Photon-noise bound on the position of a fringe of any contrast

An alignment sensor turns the position of a mark into the position of a fringe. In the model used here, a mark polished nearly flat gives a detected fringe with a contrast of 2 percent. Photons arrive one by one at random places, and this randomness limits how well the fringe can be located. The limit is derived twice below. At each stop, cover the lines that follow and write down your prediction before reading on.

1. The model and the claim

Let x be the place where a photon is detected, scaled so that moving the mark by some distance moves the fringe by the same distance in x. The fringe has period P in this coordinate, and k = 2π/P. Its position is θ, the place of one chosen maximum.

The detector window covers m whole periods, so its length is L = mP. The illumination is uniform over the window. Each photon then has the probability density

p(x|θ) = [1 + V cos k(x − θ)]/L, with 0 < V ≤ 1.

The contrast is V = (Imax − Imin)/(Imax + Imin), where Imax and Imin are the largest and smallest intensities of the fringe. Both P and V are known. A fixed number N of photons is detected, and they are independent. The joint density is therefore the product

p_N(x₁, …, x_N|θ) = p(x₁|θ) p(x₂|θ) … p(x_N|θ).

An estimate T is any function of the N places whose values stay within a bounded interval. Its mean at position θ is M(θ).

Stop and predict. Can M(θ) equal θ throughout an interval of positions?

It cannot. Multiplying out p_N and integrating against T gives M(θ) as a finite sum of terms cos nkθ and sin nkθ, with n from 0 to N. Such a sum is analytic, so if it equalled θ on an interval it would equal θ everywhere. But the sum repeats after one period, and θ does not.

"Unbiased" is therefore defined at the working point θ₀ by two conditions:

M(θ₀) = θ₀ and M′(θ₀) = 1.

The mean is right at θ₀, and it follows a small movement of the mark at the correct rate. Let σ be the standard deviation of T at θ₀. The claim is

σ ≥ P / (2π √(N [1 − √(1 − V²)])).

The abbreviation s = √(1 − V²) is used throughout. The claim then reads σ² ≥ 1/[N k² (1 − s)].

2. First derivation: the slope of the log-density

Angle brackets ⟨ ⟩ denote the mean over the photon places at θ = θ₀, and φ = k(x − θ₀).

Step 1. Measure how strongly one photon responds to a movement.

Differentiating the density with respect to θ at θ₀ gives ∂p/∂θ = (kV/L) sin φ. Dividing by p gives the slope of ln p, called the score:

g(x) = kV sin φ / (1 + V cos φ).

At V = 1 the density vanishes at isolated points. These points contribute nothing to any integral below and are left out.

Stop and predict. What is ⟨g⟩?

It is zero, because ⟨g⟩ = ∫ (∂p/∂θ) dx, and sin φ integrates to zero over whole periods.

Step 2. Use the condition on the slope of the mean.

Let S = g(x₁) + … + g(x_N). The product rule gives ∂p_N/∂θ = S p_N at θ₀. Since T is bounded and the window is finite, the derivative may be taken inside the integral for M(θ):

M′(θ₀) = ⟨T S⟩ = 1.

Since ⟨S⟩ = 0, subtracting the constant θ₀ from T changes nothing:

⟨(T − θ₀) S⟩ = 1.

Stop and predict. Which inequality turns this into a bound on the variance of T?

The Cauchy–Schwarz inequality does:

1 = ⟨(T − θ₀) S⟩² ≤ ⟨(T − θ₀)²⟩ ⟨S²⟩ = σ² ⟨S²⟩.

The photons are independent and each score has zero mean, so the cross terms in ⟨S²⟩ vanish. Hence ⟨S²⟩ = N J with J = ⟨g²⟩, and

σ² ≥ 1/(N J).

Step 3. Compute J.

The window holds whole periods, so an average over the window equals an average over one period of φ:

J = k² · (1/2π) ∫₀^2π V² sin²φ / (1 + V cos φ) dφ.

Stop and predict. How can the numerator be rewritten so that the denominator divides most of it?

Add and subtract 1:

V² sin²φ = (1 − V² cos²φ) − (1 − V²) = (1 − V cos φ)(1 + V cos φ) − s².

The integrand becomes

1 − V cos φ − s²/(1 + V cos φ).

The first term averages to 1 and the second to 0. For V < 1 the third term needs the average

A = (1/2π) ∫₋π^π dφ/(1 + V cos φ).

Substitute t = tan(φ/2), so that dφ = 2 dt/(1 + t²) and cos φ = (1 − t²)/(1 + t²). Then

A = (1/π) ∫₋∞^∞ dt / [(1 + V) + (1 − V) t²] = 1/√((1 + V)(1 − V)) = 1/s.

The average of the whole integrand is 1 − s²·(1/s) = 1 − s, so

J = k² (1 − s).

For V = 1 the integrand is 1 − cos φ, with average 1. This agrees with the formula at s = 0.

Step 4. Assemble.

Putting J into σ² ≥ 1/(N J) and taking the square root gives

σ ≥ 1/(k √(N(1 − s))) = P / (2π √(N [1 − √(1 − V²)])).

The first derivation is complete.

Stop and predict. For V < 1, is there an estimate that reaches the bound at θ₀?

There is: T* = θ₀ + S/(N J), with S and J evaluated at the fixed point θ₀. It is bounded, since |g| ≤ kV/(1 − V). Its mean at θ₀ is θ₀, the slope of its mean is ⟨T* S⟩ = ⟨S²⟩/(N J) = 1, and its variance is ⟨S²⟩/(N J)² = 1/(N J). The bound at θ₀ therefore cannot be raised for V < 1.

3. Second derivation: two positions a finite distance apart

This route never differentiates the density. It asks how different the photon patterns are when the mark sits at θ₀ and at θ₀ + δ. Take V < 1 first, so that the density is positive everywhere.

Step 1. Compare the two positions.

Define the ratio of joint densities

R = p_N(x₁, …, x_N|θ₀ + δ) / p_N(x₁, …, x_N|θ₀).

Averaging at θ₀ with the weight R gives the average at θ₀ + δ. Therefore ⟨R⟩ = 1 and ⟨T R⟩ = M(θ₀ + δ). With D = M(θ₀ + δ) − M(θ₀), it follows that

⟨(T − M(θ₀))(R − 1)⟩ = D.

Stop and predict. How can a bound on the variance be obtained from the fact that a square is never negative?

For any real number a,

0 ≤ ⟨[T − M(θ₀) − a(R − 1)]²⟩ = Var T − 2aD + a² W, where W = ⟨R²⟩ − 1.

When W > 0, the choice a = D/W gives

Var T ≥ D²/W.

Step 2. Reduce W to one photon.

The photons are independent, so ⟨R²⟩ = Q^N. With ε = kδ, the factor for one photon is

Q = ∫ p(x|θ₀ + δ)²/p(x|θ₀) dx = (1/2π) ∫₀^2π [1 + V cos(φ − ε)]² / (1 + V cos φ) dφ.

Step 3. Expand the reciprocal in cosines.

Let r = (1 − s)/V. Since V² = (1 − s)(1 + s), r² = (1 − s)/(1 + s), so 0 < r < 1. Two relations follow:

1 + r² = 2/(1 + s) = 2r/V,
(1 − r²)/(1 + r²) = s.

Summing a geometric series gives

1 + 2 Σ (−r)ⁿ cos nφ = Re[(1 − r e^(iφ))/(1 + r e^(iφ))] = (1 − r²)/(1 + r² + 2r cos φ),

where the sum runs over n = 1, 2, 3, … . By the two relations, the right-hand side equals s/(1 + V cos φ). Hence

1/(1 + V cos φ) = (1/s) [1 + 2 Σ (−r)ⁿ cos nφ].

Stop and predict. What is the average of cos nφ/(1 + V cos φ) over one period?

Cosines of different order are orthogonal, so the average is (−r)ⁿ/s. The corresponding average with sin nφ is zero.

Step 4. Compute Q.

The squared bracket in Q is

1 + V²/2 + V [2 cos(φ − ε) + (V/2) cos(2φ − 2ε)].

Averaging term by term, and using Vr = 1 − s, gives

Q = (1/s) [1 + V²/2 − 2(1 − s) cos ε + ½(1 − s)² cos 2ε].

At ε = 0 the two densities coincide and Q = 1. Subtracting that value gives

Q − 1 = (1/s) [2(1 − s)(1 − cos ε) − ½(1 − s)²(1 − cos 2ε)].

Since 1 − cos 2ε = 2(1 − cos ε)(1 + cos ε), this factors into

Q − 1 = [(1 − s)/s] (1 − cos ε) [2 − (1 − s)(1 + cos ε)].

The last bracket is at least twice s. So Q > 1 whenever δ is not a whole number of periods, and the condition W > 0 is met for every small nonzero δ.

Stop and predict. What does (Q − 1)/ε² approach as ε goes to zero?

The factor (1 − cos ε)/ε² approaches 1/2 and the last bracket approaches twice s. The s cancels:

(Q − 1)/ε² → 1 − s.

Step 5. Let the two positions merge.

Write W = Q^N − 1 = (Q − 1)(1 + Q + … + Q^(N−1)). The second factor has N terms, each approaching 1, so W/ε² → N(1 − s). Since δ = ε/k,

W/δ² → N k² (1 − s).

Also D/δ → M′(θ₀). Dividing the numerator and denominator of D²/W by δ² and taking the limit gives

Var T ≥ M′(θ₀)² / [N k² (1 − s)].

With M′(θ₀) = 1 this is the claim for V < 1.

Step 6. Reach full contrast.

Stop and predict. Why does the ratio argument not apply directly at V = 1?

There s = 0, and Q − 1 has s in its denominator. For a displacement that is not a whole number of periods, Q grows without limit as V approaches 1.

Instead, take an estimate T that is unbiased at θ₀ for V = 1. Keep T as a function of the photon places, but evaluate its mean and variance for a fringe of contrast v < 1. The last inequality applies at each such v, with the values of M′(θ₀) and Var T belonging to that v. The joint density is a polynomial in v and T is bounded, so M(θ₀), M′(θ₀) and ⟨T²⟩ are polynomials in v. All of them are continuous as v → 1. In that limit M′(θ₀) = 1 and Var T = σ², so σ² ≥ 1/(N k²), which is the claim at V = 1.

The second derivation is complete.

4. Reading the result

Stop and predict. What becomes of the bound at V = 1?

It becomes P/(2π√N).

Stop and predict. At V = 3/5, how many times more photons are needed for the same bound as at V = 1?

Here s = 4/5 and 1 − s = 1/5, so five times as many are needed.

To see the low-contrast behaviour, use 1 − s = V²/(1 + s). The bound takes the equivalent form

σ_min = P √(1 + s) / (2π V √N).

As V → 0, √(1 + s) → √2, and the bound grows as 1/V:

σ_min → P / (√2 π V √N).

5. The nearly planar mark in numbers

Take the contrast of 2 percent, an assumed fringe period P = 2000 nm in the mark coordinate, and an assumed number of detected photons N = 10¹⁰. The lengths and photon numbers below belong to this model.

Photon bound at this contrast: 0.225 nm.
Photon bound at full contrast, same P and N: 0.00318 nm.
Ratio of the two bounds: 70.7.
Photons needed relative to full contrast for the same bound: 5000.

The low-contrast formula P/(√2 π V √N) exceeds the full bound by the fraction 5.0 × 10⁻⁵.

Stop and predict. By what factor does the bound fall if the contrast doubles at fixed N?

The 1/V law suggests a factor of two. The full formula gives 2.0003.

The full bound and the low-contrast formula run together at low contrast and separate as the contrast rises, with the formula lying above the bound. Both are plotted against V for P = 2000 nm and N = 10¹⁰. The vertical line marks the contrast of the nearly planar mark, and the horizontal line marks the bound at full contrast.

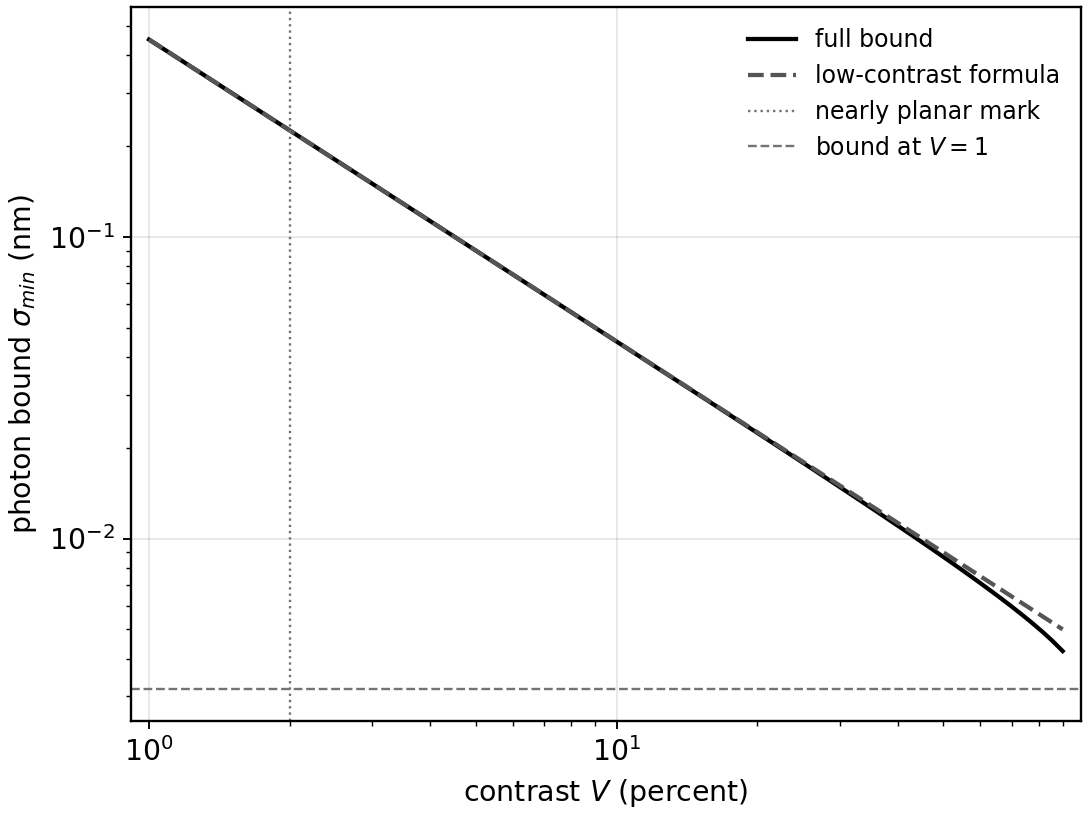

Stop and predict. How many photons does this low-contrast fringe need before its bound comes down to 0.1 nm?

Solving the bound for N gives

N = P² / (4π² σ² [1 − √(1 − V²)]) = 5.07 × 10¹⁰.

With fewer photons, no estimate that is unbiased at the working point can have a standard deviation of 0.1 nm in this model.

6. What each route assumes

Both routes assume uniform illumination over whole periods, a sinusoidal fringe of known period and contrast, and a fixed number N of independent photons. Both also assume a bounded estimate whose mean at θ₀ has the correct value and unit slope.

The first route assumes that the density can be differentiated with respect to θ and that the score has a finite mean square. The sinusoidal fringe meets both conditions, at V = 1 as well. The route uses the Cauchy–Schwarz inequality and an integral done by substitution.

The second route assumes a density that is positive everywhere, so that the ratio R exists and has a finite mean square. This holds for V < 1. It needs the slope of the mean M(θ), but no derivative of the density. It uses a non-negative square and a cosine series, and it reaches V = 1 by continuity in the contrast, where the boundedness of the estimate enters.